# Curvature of a first-order coexistence line

## Statement

Two phases 1 and 2 of one pure substance coexist along a line $P(T)$ in the pressure–temperature plane. Write $s=dP/dT$ for its slope and $\Delta X=X_2-X_1$ for the difference of a molar quantity between the phases, both taken at the same point of the line. If $\Delta V\neq 0$, then

$$
\Delta V\,\frac{d^2P}{dT^2}=\frac{\Delta C_p}{T}-2s\,\Delta(V\alpha)+s^2\,\Delta(V\kappa_T),\qquad s=\frac{\Delta S}{\Delta V}. \tag{1}
$$

The first-order data $\Delta S$ and $\Delta V$ fix the slope. Equation (1) gives the curvature from these data together with the differences $\Delta C_p$, $\Delta(V\alpha)$ and $\Delta(V\kappa_T)$ at the coexistence point.

An equivalent form holds when both compressibilities are positive:

$$
\Delta V\,\frac{d^2P}{dT^2}=\Delta q,\qquad q_i=\frac{C_{V,i}}{T}+V_i\kappa_i\left(s-\frac{\alpha_i}{\kappa_i}\right)^2. \tag{2}
$$

## Conventions and premises

All extensive quantities are molar. The pressure is hydrostatic and equal in both phases, and interface energy is left out. For phase $i$ the response functions are

$$
C_{p,i}=T\left(\frac{\partial S_i}{\partial T}\right)_P,\quad
C_{V,i}=T\left(\frac{\partial S_i}{\partial T}\right)_V,\quad
\alpha_i=\frac1{V_i}\left(\frac{\partial V_i}{\partial T}\right)_P,\quad
\kappa_i=-\frac1{V_i}\left(\frac{\partial V_i}{\partial P}\right)_T .
$$

The symbol $\kappa_T$ in (1) stands for this isothermal compressibility. The products are formed within each phase before the difference is taken: $\Delta(V\alpha)=V_2\alpha_2-V_1\alpha_1$, and likewise for $\Delta(V\kappa_T)$.

Each phase has a smooth thermodynamic potential in a neighbourhood of the coexistence point. On the side where the phase is metastable, this potential is its continuation. A prime on a function of temperature alone, such as $P'$ or $P''$, denotes differentiation along the line.

## First derivation: differentiation along the line

This route uses the molar Gibbs energies $G_i(T,P)$, with $dG_i=-S_i\,dT+V_i\,dP$.

**Step 1. The slope.** Coexistence requires $\Delta G(T,P(T))=0$. Since $\partial\Delta G/\partial P=\Delta V\neq0$, the implicit function theorem makes $P(T)$ a differentiable function near the point. Differentiating the condition once gives

$$
-\Delta S+s\,\Delta V=0. \tag{3}
$$

This is the Clapeyron equation. It holds at every point of the line near the chosen one, so it may be differentiated again.

**Step 2. Entropy along the line.** The entropy of phase $i$ depends on temperature directly and through the pressure $P(T)$. The chain rule gives

$$
\frac{dS_i}{dT}=\left(\frac{\partial S_i}{\partial T}\right)_P+s\left(\frac{\partial S_i}{\partial P}\right)_T .
$$

Equality of the mixed second derivatives of $G_i$ gives the Maxwell relation $(\partial S_i/\partial P)_T=-(\partial V_i/\partial T)_P=-V_i\alpha_i$. Therefore

$$
\frac{dS_i}{dT}=\frac{C_{p,i}}{T}-s\,V_i\alpha_i. \tag{4}
$$

**Step 3. Volume along the line.** The same chain rule applied to $V_i(T,P(T))$ gives

$$
\frac{dV_i}{dT}=V_i\alpha_i-s\,V_i\kappa_i. \tag{5}
$$

**Step 4. The second derivative.** By (3), $s=\Delta S/\Delta V$ is a quotient of differentiable functions with a nonzero denominator, so $s'=P''$ exists. Differentiating $s\,\Delta V=\Delta S$ gives

$$
P''\,\Delta V+s\,\frac{d\Delta V}{dT}=\frac{d\Delta S}{dT}.
$$

Insert the phase differences of (4) and (5):

$$
P''\,\Delta V+s\,\Delta(V\alpha)-s^2\Delta(V\kappa_T)
=\frac{\Delta C_p}{T}-s\,\Delta(V\alpha).
$$

Moving the second and third terms to the right gives (1). The factor 2 has two sources: one $s\,\Delta(V\alpha)$ comes from the pressure dependence of the entropy, the other from the thermal expansion of the volume difference. $\square$

## Second derivation: the moving common tangent

This route uses the molar Helmholtz energies $f_i(T,V)$ and the lower convex hull over volume. It does not start from the Clapeyron equation.

**Step 1. The tangent.** At fixed temperature, coexisting phases are the two contact points $V_1(T)$ and $V_2(T)$ of a common tangent to $f_1$ and $f_2$. Because $(\partial f_i/\partial V)_T=-P$, the tangent is

$$
\ell(T,V)=\mu(T)-P(T)\,V .
$$

Its slope gives the common pressure. Its intercept $\mu=f_i+PV_i$ is the common chemical potential.

**Step 2. Smoothness.** Let subscripts $T$ and $V$ on $f_i$ denote partial derivatives. The two tangency conditions are

$$
f_{1,V}=f_{2,V},\qquad f_1-V_1f_{1,V}=f_2-V_2f_{2,V}.
$$

Their Jacobian determinant with respect to $(V_1,V_2)$ is $f_{1,VV}f_{2,VV}(V_2-V_1)$. It is nonzero when both curves are strictly convex at contact and the volumes differ. Hence $V_1(T)$ and $V_2(T)$ are differentiable, and so are $P$ and $\mu$.

**Step 3. Contact conditions.** Define the gap between a free-energy surface and the tangent:

$$
D_i(T,V)=f_i(T,V)-\mu(T)+P(T)V .
$$

Contact and tangency mean $D_i=0$ and $D_{i,V}=0$ at $V=V_i(T)$. Differentiating $D_i(T,V_i(T))=0$ gives $D_{i,T}+D_{i,V}V_i'=0$, so $D_{i,T}=0$ at contact as well. Written out, this is

$$
f_{i,T}(T,V_i)=\mu'-P'V_i .
$$

Subtraction of the two phases expresses $P'$ through differentiable functions:

$$
P'=-\frac{f_{2,T}-f_{1,T}}{V_2-V_1}.
$$

Thus $P''$ exists, and then $\mu''$ exists too. Since $f_{i,T}=-S_i$, the same equation reproduces $s=\Delta S/\Delta V$.

**Step 4. Second-order contact.** Differentiate $D_{i,T}=0$ and $D_{i,V}=0$ along $V=V_i(T)$:

$$
D_{i,TT}+D_{i,TV}V_i'=0,\qquad D_{i,TV}+D_{i,VV}V_i'=0 .
$$

Elimination of $V_i'$ gives

$$
D_{i,TT}=\frac{D_{i,TV}^2}{D_{i,VV}}. \tag{6}
$$

**Step 5. Response functions.** From $f_{i,T}=-S_i$ and $f_{i,V}=-P$ it follows that

$$
f_{i,TT}=-\frac{C_{V,i}}T,\qquad f_{i,VV}=\frac1{V_i\kappa_i},\qquad
f_{i,TV}=-\left(\frac{\partial P}{\partial T}\right)_V=-\frac{\alpha_i}{\kappa_i}.
$$

The last equality is the cyclic rule $(\partial P/\partial T)_V=-(\partial V/\partial T)_P/(\partial V/\partial P)_T$. The second derivatives of the gap at contact are therefore

$$
D_{i,TT}=-\frac{C_{V,i}}T-\mu''+V_iP'',\qquad
D_{i,TV}=s-\frac{\alpha_i}{\kappa_i},\qquad
D_{i,VV}=\frac1{V_i\kappa_i}.
$$

Equation (6) becomes

$$
V_iP''-\mu''=\frac{C_{V,i}}T+V_i\kappa_i\left(s-\frac{\alpha_i}{\kappa_i}\right)^2=q_i. \tag{7}
$$

The term $\mu''$ is common to both phases. Subtracting (7) for phase 1 from (7) for phase 2 removes it and proves (2).

**Step 6. Constant-pressure form.** Write $S_i$ as a function of $T$ and $V_i(T,P)$. Since $(\partial S_i/\partial V)_T=-f_{i,TV}=\alpha_i/\kappa_i$, the chain rule at constant pressure gives

$$
\frac{C_{p,i}}T=\frac{C_{V,i}}T+\frac{V_i\alpha_i^2}{\kappa_i}.
$$

Expanding the square in (7) and using this relation yields

$$
q_i=\frac{C_{p,i}}T-2sV_i\alpha_i+s^2V_i\kappa_i. \tag{8}
$$

The phase difference of (8), inserted in (2), is (1). $\square$

## What each route assumes

Both routes assume a pure substance, full equilibrium between two phases, one hydrostatic pressure, no interface energy, and $\Delta V\neq0$. They differ in the potential that must be smooth and in the condition on the compressibility.

**Differentiation along the line** assumes that $G_1$ and $G_2$ are twice continuously differentiable in $T$ and $P$ near the point. The condition $\Delta V\neq0$ makes the line a function of temperature. No division by a compressibility occurs, so the proof includes a model phase with $\kappa_i=0$.

**The moving common tangent** assumes that $f_1$ and $f_2$ are twice continuously differentiable in $T$ and $V$ near their contact points. It also assumes $f_{i,VV}>0$, which means $0<\kappa_i<\infty$ for positive volume. This condition enters the Jacobian and the division in (6).

The premises of the second route imply those of the first. If $f_{i,VV}>0$, the equation $P=-f_{i,V}(T,V)$ can be solved for a continuously differentiable $V_i(T,P)$. Both first derivatives of $G_i$, namely $-S_i$ and $V_i$, are then continuously differentiable, so $G_i$ is twice continuously differentiable.

## Consequences

**Local boundary.** Taylor's theorem at a coexistence point $(T_0,P_0)$, with $t=T-T_0$, gives

$$
P(T_0+t)=P_0+s\,t+\tfrac12P''t^2+o(t^2), \tag{9}
$$

where $s$ and $P''$ are evaluated at $T_0$.

**Horizontal tangent.** If $s=0$, equation (1) reduces to $P''=\Delta C_p/(T\Delta V)$. The point is a local minimum of the coexistence pressure if $\Delta C_p$ and $\Delta V$ have the same sign, and a local maximum if they have opposite signs.

**Temperature as a function of pressure.** For $s\neq0$ the inverse function has slope $\tau=dT/dP=1/s$. Differentiating $1/s$ with respect to pressure gives $d^2T/dP^2=-P''/s^3$. With (1) and $\Delta S=s\,\Delta V$ this becomes

$$
\Delta S\,\frac{d^2T}{dP^2}=-\left[\tau^2\frac{\Delta C_p}{T}-2\tau\,\Delta(V\alpha)+\Delta(V\kappa_T)\right].
$$

**Calorimetric meaning.** One mole of a two-phase mixture with overall molar volume $V$ between $V_1$ and $V_2$ has Helmholtz energy $\ell=\mu-PV$, by the lever rule. At constant overall volume its equilibrium heat capacity is

$$
C_V^{\mathrm{mix}}=-T\left(\frac{\partial^2\ell}{\partial T^2}\right)_V=T\,(VP''-\mu'').
$$

It is linear in $V$ at fixed temperature, and by (7) it tends to $Tq_i$ as the mixture approaches pure phase $i$. Hence

$$
P''=\frac1T\left(\frac{\partial C_V^{\mathrm{mix}}}{\partial V}\right)_T .
$$

The line is convex at the point if the phase of larger volume has the larger $q_i$, and concave if it has the smaller one.

## Worked case: two polymorphs of a model gate oxide

Consider a model gate oxide under hydrostatic pressure. Its two polymorphs are assumed to coexist at 1000 K and 2 GPa. All properties in the table are assumed parameters at that point, so the results belong to the model.

| Property | Polymorph 1 | Polymorph 2 |
|---|---:|---:|
| $V$ in cm³/mol | 22 | 21 |
| $S$ in J/(mol K) | 123 | 120 |
| $C_p$ in J/(mol K) | 80 | 78 |
| $\alpha$ in 1/K | 2 × 10⁻⁵ | 2.5 × 10⁻⁵ |
| $\kappa_T$ in 1/GPa | 0.005 | 0.004 |

The differences give $\Delta V=$ −1 cm³/mol and a slope $s=$ 3 MPa/K. Because $\partial\Delta G/\partial P=\Delta V$ is negative, polymorph 2 is the stable one just above the line.

The three terms on the right of (1) are:

| Term | Value in J/(mol K²) |
|---|---:|
| $\Delta C_p/T$ | −0.00200 |
| $-2s\,\Delta(V\alpha)$ | −5.10 × 10⁻⁴ |
| $s^2\Delta(V\kappa_T)$ | −2.34 × 10⁻⁴ |
| Sum | −0.00274 |

Division by $\Delta V$ gives $P''=$ 2744 Pa/K². The sum and $\Delta V$ are both negative, so the curvature is positive and the line steepens with temperature at this point.

Equation (2) gives the same curvature through the heat capacity of the mixture. Its limits $Tq_i$ are 78.35 J/(mol K) at polymorph 1 and 75.61 J/(mol K) at polymorph 2. The polymorph of larger volume has the larger limit, in agreement with the positive sign.

**Comparison with a complete boundary.** To extend the model away from the coexistence point, set $t=T-T_0$ and $p=P-P_0$ and take

$$
G_i=G_0-S_it-C_{p,i}\left[T\ln\frac{T}{T_0}-t\right]+\frac{V_ie^{\alpha_it}}{\kappa_i}\left(1-e^{-\kappa_ip}\right).
$$

Here $G_0$ is common to both polymorphs, and $S_i$, $V_i$ and $C_{p,i}$ are the constants of the table. The pressure derivative is $V_ie^{\alpha_it-\kappa_ip}$, so the expansivity and compressibility are constant. At $p=0$ the entropy is $S_i+C_{p,i}\ln(T/T_0)$, so the heat capacity there is $C_{p,i}$. The function therefore reproduces every entry of the table at the coexistence point.

The boundary follows from the numerical root of $\Delta G=0$. Since $p=0$ at $t=0$, its central second difference with step $\delta=$ 10 K is $[p(\delta)+p(-\delta)]/\delta^2=$ 2744 Pa/K². It agrees with (1) to within one part in a thousand.

For a temperature rise of 100 K, the pressure shifts from $P_0$ are:

- Tangent alone: 300.00 MPa.
- Tangent and curvature, equation (9): 313.72 MPa.
- Root of $\Delta G=0$: 313.63 MPa.

In this model and at this temperature rise, the curvature term reduces the error of the tangent by more than a factor of ten.

The plot below shows the pressure shift with the tangent part $st$ subtracted, for the complete boundary and for the curvature term of (9), with all properties in the table held fixed. The two curves coincide near $t=0$. Farther out they separate, more on the low-temperature side, where the complete boundary lies above the parabola.

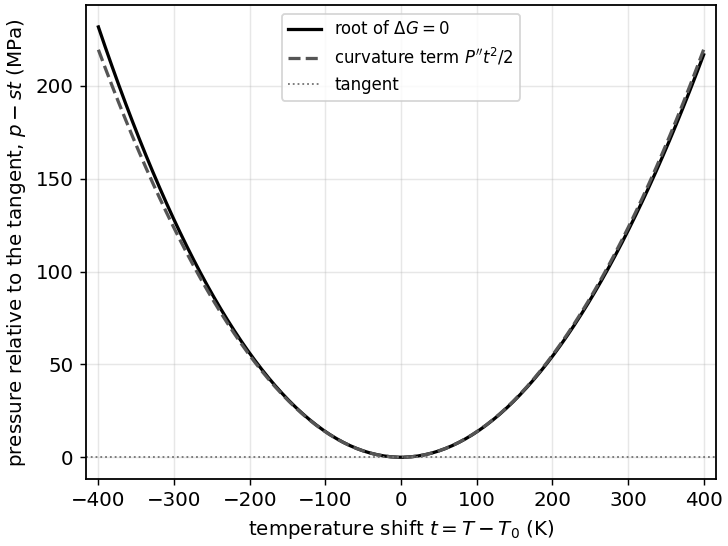

